Miscibility criterion and the two sound branches of a binary condensate

1. Premises and conventions

(P1) Two species of bosons with masses m₁ and m₂ fill a cubic box of volume V with periodic boundary conditions. There is no external potential, and the temperature is zero. The atom numbers N₁ and N₂ are conserved separately. The thermodynamic limit is V → ∞ at fixed mean densities nᵢ = Nᵢ/V > 0. Subscripts i, j take the values 1, 2; elsewhere i is the imaginary unit.

(P2) The atoms interact through contact potentials gᵢⱼ δ(r − r′). Each coupling is 2πħ² times the s-wave scattering length aᵢⱼ, divided by the reduced mass of the pair:

g₁₁ = 4πħ²a₁₁/m₁,  g₂₂ = 4πħ²a₂₂/m₂,  g₁₂ = g₂₁ = 2πħ²a₁₂(1/m₁ + 1/m₂).  (1)

A positive coupling is repulsive. The gas is dilute: (n₁ + n₂)|aᵢⱼ|³ ≪ 1.

(P3) Mean field: all atoms of species i share one wave function ψᵢ(r, t). The local density is ρᵢ = |ψᵢ|², with ∫ρᵢ d³r = Nᵢ. The energy is the Gross–Pitaevskii functional

E = ∫ [ Σᵢ ħ²|∇ψᵢ|²/(2mᵢ) + ε(ρ₁, ρ₂) ] d³r,  (2)

ε(ρ₁, ρ₂) = ½ g₁₁ρ₁² + g₁₂ρ₁ρ₂ + ½ g₂₂ρ₂².  (3)

The factors ½ count each pair of like atoms once. The gradient part of (2) is called E_kin; it is non-negative.

(P4) The motion follows from iħ ∂ψᵢ/∂t = δE/δψᵢ*, that is

iħ ∂ψᵢ/∂t = [ −ħ²∇²/(2mᵢ) + Σⱼ gᵢⱼρⱼ ] ψᵢ.  (4)

Waves are treated to first order in their amplitude, about a state with both condensates at rest.

All results below are statements about the model (P1)–(P4).

2. The uniform mixture

For constant ψᵢ the densities are ρᵢ = nᵢ and E_kin = 0, so the energy is E_mix = V ε(n₁, n₂). At fixed atom numbers E_mix ∝ 1/V. The chemical potentials and the pressure are therefore

μᵢ = ∂E_mix/∂Nᵢ = Σⱼ gᵢⱼnⱼ,  P = −∂E_mix/∂V = ε(n₁, n₂).  (5)

The Hessian of the energy density, ∂²ε/∂nᵢ∂nⱼ = ∂μᵢ/∂nⱼ = gᵢⱼ, is a constant symmetric matrix. Call it G, and its determinant

D = g₁₁g₂₂ − g₁₂².

The function ε is strictly convex when G is positive definite.

3. Convexity and miscibility

The mixture is called miscible if the uniform state minimises E at fixed N₁ and N₂.

Write an arbitrary state as ρᵢ = nᵢ + δρᵢ. Number conservation gives ∫δρᵢ d³r = 0. Since ε is quadratic, its Taylor series about (n₁, n₂) ends at second order. The linear term Σᵢ μᵢδρᵢ integrates to zero. For deviations of any size,

E − E_mix = E_kin + ½ ∫ Q d³r,  Q = Σᵢⱼ gᵢⱼ δρᵢ δρⱼ.  (6)

The choice δρ₂ = 0 shows that a positive definite Q needs g₁₁ > 0. Given that, complete the square:

Q = g₁₁ [ δρ₁ + (g₁₂/g₁₁) δρ₂ ]² + (D/g₁₁) δρ₂².  (7)

The bracket and δρ₂ can be chosen independently, so both coefficients must be positive, and this suffices. Further, D > 0 with g₁₁ > 0 implies g₂₂ > 0. Hence G is positive definite if and only if

g₁₁ > 0,  g₂₂ > 0,  g₁₂² < g₁₁g₂₂.  (8)

Sufficiency for mixing. Under (8) both terms on the right of (6) are non-negative, and any non-uniform ψᵢ makes E_kin positive. The uniform state is the ground state, unique up to the two constant phases.

Converse. Let G have a negative eigenvalue λ with real unit eigenvector (v₁, v₂). Take ψᵢ = √ρᵢ with δρᵢ = A vᵢ cos(k·r) and small amplitude A. The kinetic energy density of species i is ħ²(∇ρᵢ)²/(8mᵢρᵢ). Both sin² and cos² average to ½ over the box, so to order A²

E − E_mix = (V A²/4) [ λ + Σᵢ ħ²k²vᵢ²/(4mᵢnᵢ) ].  (9)

The bracket is negative for small enough k, and a large box admits such wave numbers. The uniform state is then not even a local minimum.

If the lowest eigenvalue of G is zero, the bracket in (9) tends to zero as k → 0. This marginal case is the boundary of the miscible region.

Condition (8) is the miscibility criterion. It contains the couplings and not the densities, because G is constant.

4. The two ways of violating the criterion

Let g₁₁ and g₂₂ be positive and put ḡ = √(g₁₁g₂₂). Criterion (8) reads −ḡ < g₁₂ < ḡ. Expanding the square verifies, for either choice of sign,

ε = ½ (√g₁₁ ρ₁ ± √g₂₂ ρ₂)² + (g₁₂ ∓ ḡ) ρ₁ρ₂.  (10)

(a) g₁₂ > ḡ: phase separation. Put species 1 uniformly into a volume V₁ and species 2 into V₂ = V − V₁. A wall of fixed width between them costs an energy proportional to its area, of order V^(2/3), which drops out of E/V in the thermodynamic limit. The bulk energy is

g₁₁N₁²/(2V₁) + g₂₂N₂²/(2V₂).

It is convex in V₁. Its derivative vanishes when g₁₁N₁²/(2V₁²) = g₂₂N₂²/(2V₂²), which by (5) is equality of the two pressures. Thus Vᵢ is proportional to √gᵢᵢ Nᵢ, and

V₁/V = √g₁₁ n₁/(√g₁₁ n₁ + √g₂₂ n₂),  E_sep = ½ V (√g₁₁ n₁ + √g₂₂ n₂)².  (11)

Subtract E_mix, written with the upper signs of (10):

(E_sep − E_mix)/V = (ḡ − g₁₂) n₁n₂.  (12)

The separated state lies lower for g₁₂ > ḡ. This is the same threshold at which (9) destroys local stability.

No other profile does better. For g₁₂ > ḡ the last term of (10), upper signs, is non-negative, as is E_kin. With s = √g₁₁ ρ₁ + √g₂₂ ρ₂, the Cauchy–Schwarz inequality gives

E ≥ ½ ∫ s² d³r ≥ ½ (∫ s d³r)²/V = E_sep.

Two pure phases therefore attain the lowest energy per volume.

(b) g₁₂ < −ḡ: collapse. Take N₁′ ≤ N₁ and N₂′ ≤ N₂ atoms in the ratio N₂′/N₁′ = √(g₁₁/g₂₂). Place them in a common cloud of radius R, with ψᵢ = √Nᵢ′ R^(−3/2) f(r/R). Here f(u) is real, smooth, normalised, and zero for |u| > 1. Hold the remaining atoms in a fixed state outside the cloud. Inside it the square in (10), lower signs, vanishes. Rescaling the integrals in (2) gives

E = const + (I₂/R²) Σᵢ ħ²Nᵢ′/(2mᵢ) + (I₄/R³)(g₁₂ + ḡ) N₁′N₂′,  (13)

where I₂ = ∫|∇f|² d³u and I₄ = ∫f⁴ d³u are positive. The R⁻³ term is negative and dominates as R → 0. The functional has no lower bound; this is what collapse means here. It occurs although each species repels itself.

If g₁₁ < 0 or g₂₂ < 0, the same scaling applied to a cloud of that species alone gives collapse for any g₁₂.

5. Linearised motion

Insert ψᵢ = √ρᵢ exp(iθᵢ) into (4) and divide by ψᵢ. The imaginary and real parts are

∂ρᵢ/∂t = −(ħ/mᵢ) ∇·(ρᵢ∇θᵢ),
ħ ∂θᵢ/∂t = ħ²(∇²√ρᵢ)/(2mᵢ√ρᵢ) − ħ²(∇θᵢ)²/(2mᵢ) − Σⱼ gᵢⱼρⱼ.  (14)

The first is the continuity equation for the superfluid velocity ħ∇θᵢ/mᵢ. The uniform state at rest, ρᵢ = nᵢ and θᵢ = −μᵢt/ħ, solves both by (5).

Add small deviations δρᵢ and δθᵢ. To first order (∇²√ρᵢ)/√ρᵢ = ∇²δρᵢ/(2nᵢ), while (∇θᵢ)² is of second order. Hence

∂δρᵢ/∂t = −(ħnᵢ/mᵢ) ∇²δθᵢ,
ħ ∂δθᵢ/∂t = ħ²∇²δρᵢ/(4mᵢnᵢ) − Σⱼ gᵢⱼ δρⱼ.  (15)

Differentiate the first equation in time and eliminate δθᵢ with the second. The coefficients are constant, so the solutions are superpositions of plane waves δρᵢ ∝ exp(ik·r − iωt). For these,

ω² δρᵢ = (ħk²/(2mᵢ))² δρᵢ + (nᵢk²/mᵢ) Σⱼ gᵢⱼ δρⱼ.  (16)

The substitution δρᵢ = √(nᵢ/mᵢ) xᵢ makes the problem symmetric: ω²x = Mx, with

Mᵢⱼ = k²Cᵢⱼ + (ħk²/(2mᵢ))² δᵢⱼ,  Cᵢⱼ = gᵢⱼ √(nᵢnⱼ/(mᵢmⱼ)),  (17)

and δᵢⱼ the Kronecker symbol. M is real and symmetric, so ω² is real: a mode either oscillates or, for ω² < 0, grows and decays exponentially.

The diagonal elements

Ωᵢ² = Mᵢᵢ = (gᵢᵢnᵢ/mᵢ) k² + (ħk²/(2mᵢ))²

are the squared Bogoliubov frequencies of the uncoupled species. The secular equation is (Ω₁² − ω²)(Ω₂² − ω²) = k⁴C₁₂². Its roots are

2ω±² = Ω₁² + Ω₂² ± √[ (Ω₁² − Ω₂²)² + 4k⁴C₁₂² ].  (18)

6. The two sound branches

As k → 0, M/k² tends to C. Thus ω±² → c±²k², and the squared sound speeds are the eigenvalues of C:

2c±² = g₁₁n₁/m₁ + g₂₂n₂/m₂ ± √[ (g₁₁n₁/m₁ − g₂₂n₂/m₂)² + 4g₁₂²n₁n₂/(m₁m₂) ].  (19)

For equal masses m₁ = m₂ = m, multiplication by m gives

2mc±² = g₁₁n₁ + g₂₂n₂ ± √[ (g₁₁n₁ − g₂₂n₂)² + 4g₁₂²n₁n₂ ].  (20)

At g₁₂ = 0 the two values of c² are C₁₁ = g₁₁n₁/m₁ and C₂₂ = g₂₂n₂/m₂. For g₁₂ ≠ 0 the root in (19) exceeds |C₁₁ − C₂₂|. Then c₊² lies above both C₁₁ and C₂₂, and c₋² lies below both. The speeds do not depend on the sign of g₁₂.

The trace and determinant of C give

c₊² + c₋² = g₁₁n₁/m₁ + g₂₂n₂/m₂,  c₊²c₋² = n₁n₂D/(m₁m₂).  (21)

Both squared speeds are positive when their sum and product are positive. A positive product means D > 0, which forces g₁₁ and g₂₂ to share one sign; a positive sum makes that sign positive. Conversely, (8) makes sum and product positive. So the existence of two real, nonzero sound speeds is equivalent to (8).

Under (8) the matrix M is the positive definite k²C plus a positive diagonal matrix. Then ω±² > 0 at every k ≠ 0: the miscible state is linearly stable at all wavelengths.

7. Softening of the lower branch

Keep g₁₁, g₂₂ > 0 and measure the distance from the boundary by

η = D/(g₁₁g₂₂) = 1 − g₁₂²/ḡ².

Since C₁₂² = (1 − η)C₁₁C₂₂, equation (19) becomes

2c±² = C₁₁ + C₂₂ ± √[ (C₁₁ + C₂₂)² − 4ηC₁₁C₂₂ ].  (22)

Expand the root to first order in η:

c₋² = η C₁₁C₂₂/(C₁₁ + C₂₂) + O(η²),  c₊² = C₁₁ + C₂₂ + O(η).  (23)

The lower speed vanishes as √η at both boundaries, g₁₂ = ḡ and g₁₂ = −ḡ. The upper speed stays finite.

The eigenvector tells the two boundaries apart. For k → 0 the first row of (16) reads m₁c²δρ₁ = n₁(g₁₁δρ₁ + g₁₂δρ₂). For g₁₂ ≠ 0 this gives

(δρ₂/δρ₁)± = (m₁c±² − g₁₁n₁)/(g₁₂n₁).  (24)

The numerator is m₁(c±² − C₁₁), positive on the upper branch and negative on the lower. In the lower branch the densities therefore oscillate in antiphase for g₁₂ > 0 and in phase for g₁₂ < 0. The upper branch does the opposite.

At η = 0 the lower branch has δρ₂/δρ₁ = −g₁₁/g₁₂. This is the null vector of G: the mode changes neither chemical potential, so it has no restoring force at long wavelength.

• At g₁₂ = ḡ the ratio is −√(g₁₁/g₂₂). One species replaces the other at constant √g₁₁ ρ₁ + √g₂₂ ρ₂. By (11) the two pure phases share this value with the mixture, so the soft mode points toward phase separation.

• At g₁₂ = −ḡ the ratio is +√(g₁₁/g₂₂). Both species accumulate together, in the proportion of the cloud in (13). The soft mode points toward collapse.

8. The unstable band

Let η < 0, still with g₁₁, g₂₂ > 0. The trace of M is positive, so ω₊² > 0, and ω₋² has the sign of det M. Define Kᵢ = 4mᵢgᵢᵢnᵢ/ħ² = 16πaᵢᵢnᵢ. From (17),

det M = [ ħ⁴k⁴/(16m₁²m₂²) ] [ k⁴ + (K₁ + K₂)k² + ηK₁K₂ ].

The last bracket is a quadratic in k² with a negative constant term, so it has one positive root:

2k_c² = −(K₁ + K₂) + √[ (K₁ + K₂)² − 4ηK₁K₂ ].  (25)

Modes with 0 < k < k_c grow as exp(Γt), with Γ = √(−ω₋²). Shorter waves are stabilised by the kinetic energy.

For equal masses the second term of M in (17) is a multiple of the unit matrix, so ω±² = c±²k² + ħ²k⁴/(4m²). With c₋² < 0 this gives Γ² = |c₋²|k² − ħ²k⁴/(4m²), a parabola in k². Its maximum is at

k² = 2|c₋²|m²/ħ² = k_c²/2,  Γ_max = m|c₋²|/ħ.  (26)

For unequal masses Γ_max follows from minimising ω₋² in (18) over k.

9. Numerical illustration: a model ⁸⁵Rb–⁸⁷Rb mixture near a Feshbach resonance

Species 1 is ⁸⁵Rb with m₁ = 84.912 amu, and species 2 is ⁸⁷Rb with m₂ = 86.909 amu. The densities are n₁ = 10¹³ cm⁻³ and n₂ = 10¹³ cm⁻³.

All scattering parameters are assumed round values, so the results belong to the model and not to measured rubidium. Assume a₂₂ = 5 nm and a₁₂ = 10 nm, independent of the magnetic field B. Assume that a₁₁ passes through a resonance at a field B₀:

a₁₁ = a_bg (1 − Δ/b),  b = B − B₀,  (27)

with an assumed background length a_bg = −25 nm and an assumed width Δ = 1 mT. Then a₁₁ is positive and decreasing for 0 < b < Δ, and negative for b < 0 and b > Δ.

Threshold. Inserting (1) into the definition of η gives

η = 1 − a_c/a₁₁,  a_c = (m₁ + m₂)² a₁₂²/(4m₁m₂a₂₂).  (28)

Criterion (8) becomes a₁₁ > a_c = 20.003 nm. Solving (27) for the detuning at which a₁₁ = a_c gives

b_c = Δ/(1 − a_c/a_bg) = 0.5555 mT.

By (27), a₁₁ diverges at b = 0, so the diluteness premise (P2) excludes an interval of detunings around this point. For the detunings that satisfy (P2), the model is miscible for 0 < b < b_c. It separates for b_c < b < Δ, since g₁₂ > 0. Again within (P2), species 1 collapses for b < 0 and b > Δ.

Miscible side. The speeds follow from (19), and the density ratio of the lower branch from (24). The last row is the threshold.

b (mT) | a₁₁ (nm) | η | c₊ (mm/s) | c₋ (mm/s) | (δρ₂/δρ₁)₋
0.4 | 37.5 | 0.467 | 1.68 | 0.382 | −3.58
0.5 | 25 | 0.200 | 1.43 | 0.241 | −2.45
0.55 | 20.5 | 0.0221 | 1.33 | 0.0777 | −2.06
0.5555 | 20.0 | 0 | 1.32 | 0 | −2.02

The largest gas parameter in the table is (n₁ + n₂)a₁₁³ = 0.0011, in the first row, in keeping with (P2). In the third row the leading term of (23) gives c₋ = 0.0775 mm/s, within one percent of the value from (19). The ratio is negative throughout: the branch that softens is the antiphase one.

The full speeds (19) are compared in the figure with the leading term of (23) for c₋, as g₁₂ runs across the miscible range at fixed a₁₁ = 25 nm, a₂₂ = 5 nm and the densities above. The lower speed vanishes both at the collapse boundary g₁₂ = −ḡ and at the separation boundary g₁₂ = ḡ, while the upper speed stays finite. The leading term merges with c₋ at both ends and falls short of it most at g₁₂ = 0, by 8.4 percent.

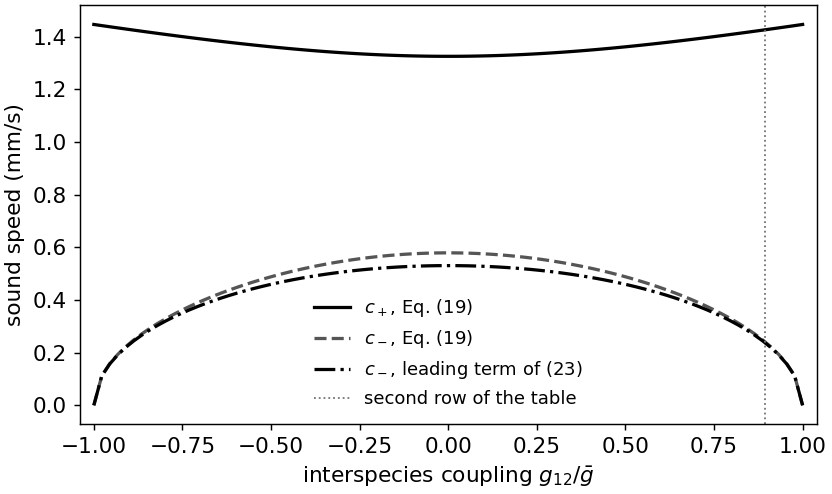

Separating side. At b = 0.6 mT, a₁₁ = 16.7 nm and η = −0.200. By (25), waves longer than 2π/k_c = 10.3 μm grow. Minimising ω₋² in (18) puts the fastest growth at a wavelength of 14.5 μm, with 1/Γ_max = 14.5 ms. In the separated ground state (11), ⁸⁵Rb fills a fraction 0.649 of the volume, and by (12) the energy lies 4.17 percent below that of the uniform mixture.